\section*{The line under comment}

An oscillator has unperturbed frequency $f_0$ and fractional acceleration sensitivity $\Gamma$ per $g$. Its mount vibrates sinusoidally at frequency $f_v$ with peak acceleration $a$, counted in units of $g$. The spectral lines at $f_0+f_v$ and $f_0-f_v$ then each have the level
\begin{equation}
\mathcal{L}=20\log_{10}\!\left(\frac{\Gamma a f_0}{2f_v}\right)\ \mathrm{dBc}
\label{result}
\end{equation}
to leading order in $\Gamma a f_0/f_v$ and in $f_v/f_0$. The comments use $\omega_0=2\pi f_0$, $\Omega=2\pi f_v$ and
\begin{equation}
\varepsilon=\Gamma a,\qquad \beta=\frac{\Gamma a f_0}{f_v},\qquad q=\frac{f_v}{2f_0}.
\label{defs}
\end{equation}
Two premises hold throughout: $f_v<f_0$, and $2f_0/f_v$ is not an integer.

\section*{Comments on the symbols}

\paragraph{``$\Gamma a$''.} The sensitivity is defined by a steady acceleration: $A$ units of $g$ along the chosen axis change the frequency from $f_0$ to $f_0(1+\Gamma A)$. Since $\Gamma$ carries $1/g$ and $a$ counts units of $g$, the product is a pure number. If the sensitivity is a vector and the vibration runs along a fixed line at angle $\theta$ to it, $\Gamma$ is the vector's length times $\cos\theta$. A negative $\Gamma$ is made positive by moving the time origin by half a vibration period, so the level depends on $|\Gamma|$, and $\Gamma>0$ is taken below.

\paragraph{``peak''.} The acceleration is $A(t)=a\cos\Omega t$. An r.m.s. value put in place of $a$ is too small by $\sqrt2$ and lowers the computed level by 3.01 dB.

\paragraph{``each''.} The level compares one line with the carrier. Two equal lines carry twice the power of one, so their summed power lies 3.01 dB above (\ref{result}).

\paragraph{``20''.} The argument of the logarithm is an amplitude ratio. Power goes as amplitude squared, and $10\log_{10}r^2=20\log_{10}r$ for $r>0$.

\section*{First derivation: accumulate the phase}

\paragraph{From frequency to phase.} Let the frequency follow the acceleration at each instant:
\begin{equation}
f(t)=f_0\,(1+\varepsilon\cos\Omega t).
\label{freq}
\end{equation}
The phase is the integral of $2\pi f$, not the product $2\pi f(t)\,t$. The product would have the rate of change $2\pi(f+t\,df/dt)$, whose second part grows with elapsed time and contradicts (\ref{freq}). With zero phase at $t=0$,
\begin{equation}
\varphi(t)=2\pi\int_0^t f(t')\,dt'=\omega_0t+\frac{\varepsilon\omega_0}{\Omega}\sin\Omega t
=\omega_0t+\beta\sin\Omega t .
\label{phase}
\end{equation}
The integration supplies the $f_v$ in the denominator: at the same peak acceleration, a slower vibration holds the frequency off its mean for longer and builds up more phase.

\paragraph{From phase to lines.} Let the output be $V\cos\varphi(t)$ with constant $V$. The factor $e^{i\beta\sin\theta}$ has period $2\pi$ in $\theta=\Omega t$, and its Fourier coefficients are Bessel functions:
\begin{equation}
e^{i\beta\sin\theta}=\sum_{n=-\infty}^{\infty}J_n(\beta)e^{in\theta},\qquad
J_n(\beta)=\frac1{2\pi}\int_0^{2\pi}\cos(\beta\sin\theta-n\theta)\,d\theta .
\label{ja}
\end{equation}
Multiplication by $Ve^{i\omega_0t}$ and the real part give
\begin{equation}
V\cos\varphi(t)=V\sum_{n=-\infty}^{\infty}J_n(\beta)\cos[(\omega_0+n\Omega)t].
\label{lines}
\end{equation}
Terms with negative frequency fold back to positive frequency. Two terms $n$ and $m$ could then meet if $2f_0=-(n+m)f_v$, which the second premise excludes. Each term is therefore a line of its own.

\paragraph{Where the factor 2 arises.} The carrier has amplitude $VJ_0(\beta)$. The first sidebands have amplitudes $VJ_1(\beta)$ and $VJ_{-1}(\beta)=-VJ_1(\beta)$. The power series $J_0=1-\beta^2/4+\cdots$ and $J_1=\beta/2-\beta^3/16+\cdots$ give
\begin{equation}
\frac{J_1(\beta)}{J_0(\beta)}=\frac{\beta}{2}\left(1+\frac{\beta^2}{8}+\cdots\right).
\label{ratio}
\end{equation}
The leading term is $\Gamma a f_0/(2f_v)$, and twenty times its decimal logarithm is (\ref{result}). The 2 comes from sharing one sinusoidal phase swing between two lines.

\paragraph{``Small''.} The small quantity is $\beta$, not $\varepsilon$ alone. By (\ref{ratio}) the level lies above (\ref{result}) by $20\log_{10}(1+\beta^2/8+\cdots)$ dB. With the full Bessel ratio this excess reaches 0.1 dB at $\beta=$ 0.302.

The plot below shows the level of a first sideband relative to the carrier against $\beta$, from the full Bessel ratio and from (\ref{result}); no other parameter enters. The two curves are nearly indistinguishable up to the marked value $\beta=$ 0.302, and well beyond it the full level climbs clearly above the straight line of (\ref{result}).

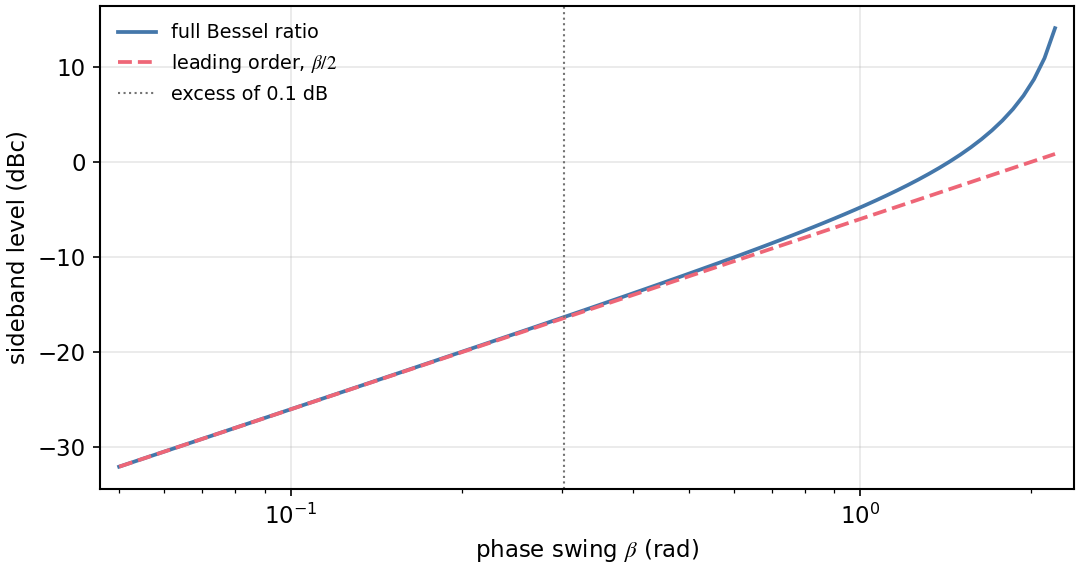

\section*{Second derivation: modulate the spring}

\paragraph{The equation of motion.} This route starts from the resonator and uses neither an instantaneous frequency nor a Bessel function. Let $x$ be the displacement of the tuning-fork mode. Its mass is constant, and the sustaining circuit supplies a force that cancels the damping force at every instant. A steady acceleration $A$ changes the frequency by the factor $1+\Gamma A$, so it changes the stiffness by $(1+\Gamma A)^2$. Put $A=a\cos\Omega t$ and keep the first order in $\varepsilon$:
\begin{equation}
\ddot x+\omega_0^2(1+2\varepsilon\cos\Omega t)\,x=0 .
\label{hill}
\end{equation}
The 2 in (\ref{hill}) appears because stiffness goes as frequency squared.

\paragraph{Balance of harmonics.} Try a carrier at an unknown angular frequency $\nu$ with lines spaced by $\Omega$:
\begin{equation}
x(t)=\sum_{n=-\infty}^{\infty}c_n\cos[(\nu+n\Omega)t],\qquad c_0=1 .
\label{ansatz}
\end{equation}
The identity $2\cos u\cos v=\cos(u+v)+\cos(u-v)$ shows that the modulated spring couples each line to its two neighbours. Equation (\ref{hill}) is satisfied if, for every $n$,
\begin{equation}
[\omega_0^2-(\nu+n\Omega)^2]\,c_n+\omega_0^2\varepsilon\,(c_{n-1}+c_{n+1})=0 .
\label{rec}
\end{equation}

\paragraph{Why the carrier frequency may be set to $\omega_0$.} At $\nu=\omega_0$ the bracket in (\ref{rec}) equals $-n\Omega(2\omega_0+n\Omega)$. For $n\neq0$ it could vanish if $2f_0/f_v$ were an integer, which is excluded. Hence $c_{\pm1}$ is of order $\varepsilon$ and $c_{\pm2}$ of order $\varepsilon^2$. The equation for $n=0$ then reads
\begin{equation}
\nu^2-\omega_0^2=\omega_0^2\varepsilon\,(c_1+c_{-1}),
\label{shift}
\end{equation}
whose right side is of order $\varepsilon^2$. To first order the carrier stays at $\omega_0$. Because $\nu$ is left free, no term growing with time enters the solution.

\paragraph{The two sidebands.} For $n=\pm1$, the first order of (\ref{rec}) is
\begin{equation}
c_{\pm1}=\frac{-\omega_0^2\varepsilon}{\omega_0^2-(\omega_0\pm\Omega)^2}
=\pm\frac{\varepsilon\omega_0^2}{\Omega(2\omega_0\pm\Omega)}
=\pm\frac{\Gamma af_0}{2f_v}\,\frac{1}{1\pm q}.
\label{sb}
\end{equation}
As $q\to0$ both magnitudes tend to $\Gamma af_0/(2f_v)$, which is (\ref{result}). Here the $f_v$ in the denominator measures how far each sideband lies from resonance, and the 2 comes from $2\omega_0\pm\Omega$.

\paragraph{Why the two sidebands differ slightly.} A carrier with amplitude modulation $M$ and phase modulation $B$ is, to first order in both,
\begin{eqnarray}
(1+M\cos\Omega t)\cos(\omega_0t+B\sin\Omega t)&=&\cos\omega_0t
+\frac{M+B}{2}\cos[(\omega_0+\Omega)t]\nonumber\\
&&+\,\frac{M-B}{2}\cos[(\omega_0-\Omega)t].
\label{ampm}
\end{eqnarray}
Comparison with (\ref{sb}) gives
\begin{equation}
M=c_1+c_{-1}=-\frac{\varepsilon}{2(1-q^2)},\qquad
B=c_1-c_{-1}=\frac{\beta}{1-q^2}.
\label{mb}
\end{equation}
The difference between the lines is thus an amplitude modulation of the displacement. An output stage that holds the amplitude constant and passes the phase removes $M$. It leaves two lines of equal magnitude $B/2$, which differs from $\beta/2$ by a relative amount of order $q^2$.

\paragraph{What the direct shaking force does.} The vibration may also push the mode with a force at $f_v$. In the linear equation (\ref{hill}) with this force on the right, the added response has lines at integer multiples of $f_v$. One of them could fall on $f_0\pm f_v$ if $f_0/f_v$ were an integer. Then $2f_0/f_v$ would be one too, which is excluded. The force leaves the sidebands in (\ref{sb}) unchanged.

\section*{What each route assumes}

\paragraph{Shared.} Both routes take the frequency shift as linear in acceleration and use the steady-state $\Gamma$ at the vibration frequency. Both take a single sinusoidal vibration and the two premises on $f_v$ stated at the start.

\paragraph{First route.} It assumes that the frequency follows the acceleration without delay, as in (\ref{freq}), and that the output amplitude is constant. It needs no mechanical model. Given these premises, the Bessel ratio holds for any $\beta$ with $J_0(\beta)\neq0$, and (\ref{result}) follows for $\beta\to0$.

\paragraph{Second route.} It assumes a single linear mode with constant mass, a stiffness that follows the acceleration without delay, a sustaining force that cancels the damping, and an output proportional to displacement. It does not assume (\ref{freq}) for a changing acceleration. It is carried to first order in $\varepsilon$ at fixed $f_v/f_0$, and (\ref{result}) follows for $q\to0$.

\section*{Comments for a clock on a machine}

\paragraph{A worked level.} Take a model tuning-fork clock with $f_0=$ 32768 Hz and an assumed sensitivity of 10 parts per billion per $g$. The machine frame vibrates at 100 Hz with a peak acceleration of 2 $g$. The phase swing is $\beta=$ 6.55 microradians, and (\ref{result}) gives -109.69 dBc. The second route gives -109.704 dBc for the upper line and -109.678 dBc for the lower one, against -109.691 dBc from (\ref{result}) at the same number of decimals.

\paragraph{The error of the displayed time.} Let the clock display the time $\varphi/\omega_0$, which is the number of cycles, fractions included, divided by $f_0$. By (\ref{phase}) its error is
\begin{equation}
\frac{\varphi(t)}{\omega_0}-t=\frac{\Gamma a}{2\pi f_v}\sin\Omega t .
\label{time}
\end{equation}
The error is periodic and does not accumulate, since the mean of (\ref{freq}) over a vibration period is $f_0$. Its peak does not contain $f_0$. At the same peak acceleration, three vibration frequencies give the following values for the model clock.

\begin{center}
\begin{tabular}{rrr}
$f_v$ (Hz) & level (dBc) & peak time error (ps)\\
\hline
25 & -97.6 & 127\\
100 & -109.7 & 31.8\\
400 & -121.7 & 7.96
\end{tabular}
\end{center}

\paragraph{Vibration stated as a velocity.} Let the peak velocity be $u$ and the standard acceleration of gravity $g_n$. Differentiating a sinusoidal velocity gives $a=2\pi f_vu/g_n$, so the amplitude ratio becomes
\begin{equation}
\frac{\Gamma af_0}{2f_v}=\frac{\pi\Gamma f_0u}{g_n}.
\label{vel}
\end{equation}
The vibration frequency cancels. For a peak velocity of 10 mm/s the model clock has sidebands at -119.6 dBc, for any $f_v\ll f_0$ within the premises, to leading order in $f_v/f_0$. At fixed peak displacement $a$ grows as $f_v^2$, and the amplitude ratio grows in proportion to $f_v$.

\paragraph{After frequency multiplication.} A circuit that multiplies the phase by an integer $K$ turns $f_0$ into $Kf_0$ and $\beta$ into $K\beta$. As long as $K\beta$ is small, each sideband rises by $20\log_{10}K$ dB relative to the carrier. With $K=$ 1000 the model level becomes -49.7 dBc at the multiplied frequency.